Sample size for including an early-failure link

Premises and result

A test structure is a chain of M links in series. Each link is a copper line segment with one via, and the via bottom is covered by a liner. In the model treated here, a link belongs to the early mode if the liner at its via bottom has at least one gap, and to the main mode otherwise. Let p be the probability that a link is early, with 0 < p < 1. A sample consists of N structures and therefore of n = NM links.

The confidence C, with 0 < C < 1, is the probability, stated before the structures are drawn, that the sample includes at least one early link. The required N is the smallest whole number for which this probability is at least C. Let ⌈x⌉ denote the smallest integer that is not below x, and ln the natural logarithm. The result is

N = ⌈ν⌉,  ν = ln(1 − C) / [M ln(1 − p)].

Both logarithms are negative, so ν is positive and N is at least 1. Two derivations follow. The first counts links, and the second sweeps over liner area.

First derivation: counting links

Number the links of the sample from 1 to n in any order. Let S(i) be the probability that none of the first i links is early, with S(0) = 1. The premise is that link i + 1 is early with probability p even when it is known that the first i links are not. The rule for conditional probabilities then gives

S(i + 1) = (1 − p) S(i).

Applying this step n times, starting from S(0) = 1, gives

S(n) = (1 − p)^n.

The events "no early link" and "at least one early link" exclude each other and cover all cases. With n = NM, the probability of including at least one early link is

P(N) = 1 − (1 − p)^(NM).

The requirement P(N) ≥ C is equivalent to

(1 − p)^(NM) ≤ 1 − C.

Both sides are positive and the logarithm is an increasing function, so the requirement becomes

NM ln(1 − p) ≤ ln(1 − C).

Division by M ln(1 − p), which is negative, reverses the inequality:

N ≥ ln(1 − C) / [M ln(1 − p)] = ν.

The smallest whole number that satisfies this is ⌈ν⌉, which is the stated result.

As a numerical case, take chains of M = 100 links and an assumed early fraction p = 0.0002. The table gives the unrounded value ν, the sample size N and the probability P(N) that this sample reaches.

C | ν | N | P(N)
0.90 | 115.12 | 116 | 0.9017
0.95 | 149.77 | 150 | 0.9502
0.99 | 230.24 | 231 | 0.9902

For C = 0.95, one structure fewer would give the probability 0.9492, which is below C. Rounding down would therefore miss the requirement.

The mean number of early links in the sample is NMp, because each of the NM links contributes p to the mean. A mean of one early link does not secure C = 0.95. In the numerical case this mean is reached with 50 structures, and the probability of including an early link is then 0.632. The sample of 150 structures has a mean of 3.00 early links.

The formula can also be solved for p. With N and M fixed, P(N) increases with p and equals C at

p_C = 1 − (1 − C)^(1/(NM)).

If the true early fraction were p_C or larger, a sample would include an early link with probability at least C. A sample found to contain none therefore excludes all values p ≥ p_C at confidence C. For N = 150 and C = 0.95, p_C is 1.997 × 10⁻⁴. This lies below the assumed p, because N was rounded up.

Second derivation: sweeping over liner area

This route starts from the gaps and obtains p on the way. Let every via bottom have the area A. Each gap is assigned to the point at its centre, so that it belongs to one via. Arrange the via bottoms of the whole sample in any order and sweep over them one after another, covering each from one edge to the opposite edge. Let a be the total area swept so far, and let Q(a) be the probability that it contains no gap centre. At the start Q(0) = 1.

The premise is that the next small area h contains at least one gap centre with probability Dh + o(h) when the area already swept contains none. Here D is a constant with the dimension of an inverse area, and o(h) is a term that vanishes faster than h, uniformly in a. The premise also holds where the sweep passes from one via to the next. It follows that

Q(a + h) = Q(a) [1 − Dh + o(h)].

Subtract Q(a), divide by h and let h go to zero. The right-hand derivative of Q is −D Q(a). The same relation written for the step from a − h to a shows first that Q is continuous, and then that the left-hand derivative has the same value. Hence

dQ/da = −D Q.

The derivative of the product Q(a) exp(Da) is therefore zero, and the product keeps its initial value 1. This gives

Q(a) = exp(−Da).

Now apply this function to two areas. The first is a single via bottom, a = A. A link is early if this area contains at least one gap centre, so

p = 1 − exp(−DA),  or  DA = −ln(1 − p).

The second is the whole sample, a = NMA. The sample includes no early link if this area contains no gap centre, which has the probability exp(−DNMA). The requirement on the sample is

exp(−DNMA) ≤ 1 − C.

Taking logarithms and dividing by the negative number −DMA gives

N ≥ −ln(1 − C) / (M DA).

Inserting DA = −ln(1 − p) gives

N ≥ ln(1 − C) / [M ln(1 − p)] = ν,

and the smallest whole number is again N = ⌈ν⌉.

In this form the confidence fixes the liner area that has to be included. Before rounding, the area is

NMA = −ln(1 − C) / D.

It does not matter whether this area is divided into many short chains or a few long ones. For model vias with a circular bottom of diameter 50 nm, the assumed p corresponds to a constant D of 1.02 × 10⁷ cm⁻². The 150 structures needed for C = 0.95 contain a total via-bottom area of 2.95 × 10⁷ nm².

The area form also shows what happens when the via size changes at constant D. For a new area A′, the early fraction p′ satisfies

1 − p′ = exp(−DA′) = (1 − p)^(A′/A),

so the unrounded sample size is multiplied by A/A′. If the diameter is reduced to 40 nm with M, C and D unchanged, the early fraction falls to 1.28 × 10⁻⁴ and the sample grows to 235 structures. A smaller via is less likely to contain a gap, and more vias are needed to include one.

What each route assumes

The first derivation assumes that p is the same for every link and is not changed by the knowledge that the links examined before it are free of gaps. Full independence of the links, with the same p, is sufficient for this. The route makes no assumption about how a link comes to be early. Gaps may be correlated within one via bottom, and the via bottoms need not have a known area.

The second derivation assumes that the early mode is caused by gaps with a definite centre, that all via bottoms have the same area, and that the chance of finding the next gap is D per unit area as long as none has been found. These premises imply the premise of the first route, since after any number of gap-free vias the next one is early with probability 1 − exp(−DA). They say more than the first route needs, and in return they give the constant D and the dependence on via area.

The constant D can be relaxed without changing the sample size. Let g(s) be the probability per unit area of finding the next gap after a gap-free area s has been swept within the current via. Let g be bounded, piecewise continuous and the same for every via, whatever was swept in the vias before it while no gap was found. The differential equation becomes dQ/da = −gQ. One via then contributes the factor exp(−G) to Q, where G is the integral of g from 0 to A. Hence p = 1 − exp(−G), the whole sample is free of gaps with probability exp(−NMG), and N = ⌈ν⌉ follows as before.

An example is a liner in which each via has at most one gap, present with probability p and with its centre uniformly distributed over the bottom. The area s is free of the centre with probability 1 − ps/A, and the centre lies in the next area h with probability ph/A. Thus

g(s) = (p/A) / (1 − ps/A),

and integration from 0 to A gives G = −ln(1 − p), as required. The rule for changing the via area, in contrast, was derived with constant D and rests on that premise.

A premise shared by both routes: no common cause

Both derivations exclude a common cause that makes the links of one structure early together. To see its effect, let D be constant within each structure but vary from structure to structure, with the values drawn independently. Write μ = DA, and let angle brackets denote the mean over structures. A randomly chosen link is free of gaps with probability

1 − p = ⟨exp(−μ)⟩,

whereas a whole structure is free of them with probability

q = ⟨exp(−Mμ)⟩.

The function x^M is convex for x > 0 and M ≥ 1. Jensen's inequality with x = exp(−μ) gives q ≥ (1 − p)^M. At the same average early fraction p, a structure is then at least as likely to contain no early link as it is without the common cause. The structures are independent of each other, so the sample is free of early links with probability q^N, and the requirement becomes

N = ⌈ln(1 − C) / ln q⌉.

This is never smaller than the sample size obtained from p with independent links.

For a definite case, let μ have a gamma distribution with mean m and shape parameter k. Its density is

f(μ) = (k/m)^k μ^(k−1) exp(−kμ/m) / Γ(k),

where Γ is the gamma function. Integration with the factor exp(−sμ) gives

⟨exp(−sμ)⟩ = (1 + sm/k)^(−k).

Setting s = 1 fixes the mean from the early fraction,

m = k [(1 − p)^(−1/k) − 1],

and setting s = M gives ln q = −k ln(1 + Mm/k). With an assumed shape parameter k = 0.05 and the earlier values of p, M and C = 0.95, the sample has to contain 178 structures instead of 150. The average fraction of early links is the same in both cases. The larger sample is needed because the early links are concentrated in fewer structures.

A further premise for detection: the early link must fail during the test

Both derivations give the probability that an early link is included. Inclusion becomes detection if every early link fails before the test ends and no main-mode link does. If some early links outlast the test, the unrounded sample size increases.

Let F(t) be the probability that an early link fails by time t under the test current. Let the failure times be independent from link to link, and let no main-mode link fail by time t. A chain fails when its first link fails. A link is both early and failed by time t with probability pF(t), so the argument of the first derivation applies with pF(t) in place of p:

N(t) = ⌈ln(1 − C) / {M ln[1 − pF(t)]}⌉.

For a lognormal distribution with median t₅₀ and logarithmic standard deviation σ,

F(t) = ½ erfc[−ln(t/t₅₀) / (σ√2)],

where erfc is the complementary error function. With an assumed σ = 0.5 and a test that ends at t/t₅₀ = 1.5, a fraction F = 0.791 of the early links has failed. Detection with confidence 0.95 then requires 190 structures. When F(t) tends to 1, the unrounded sample size tends to ν.

The test duration t/t₅₀ is varied in the figure, which shows the unrounded sample size for detection with M = 100, p = 0.0002, C = 0.95 and σ = 0.5 held fixed. The curve falls steeply for short tests and then flattens towards ν, so extending an already long test saves few structures.

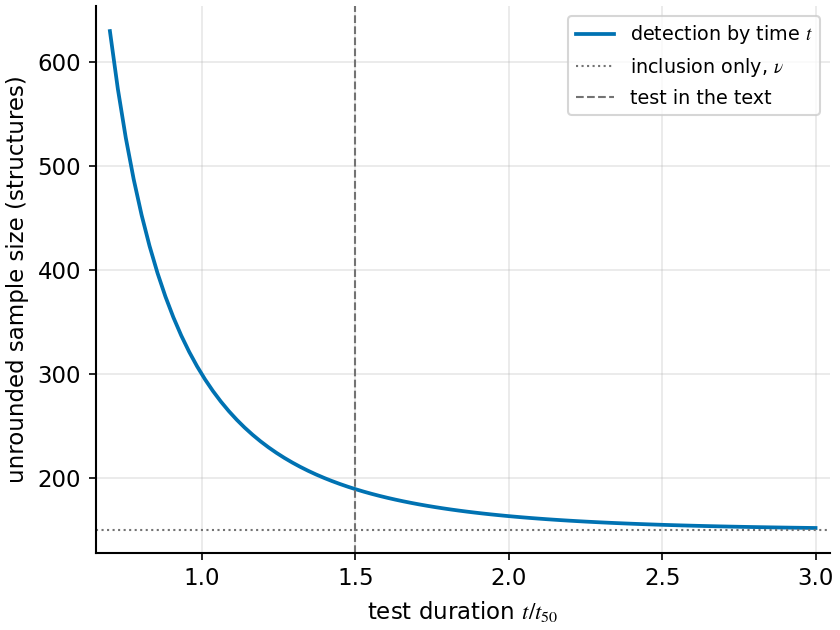

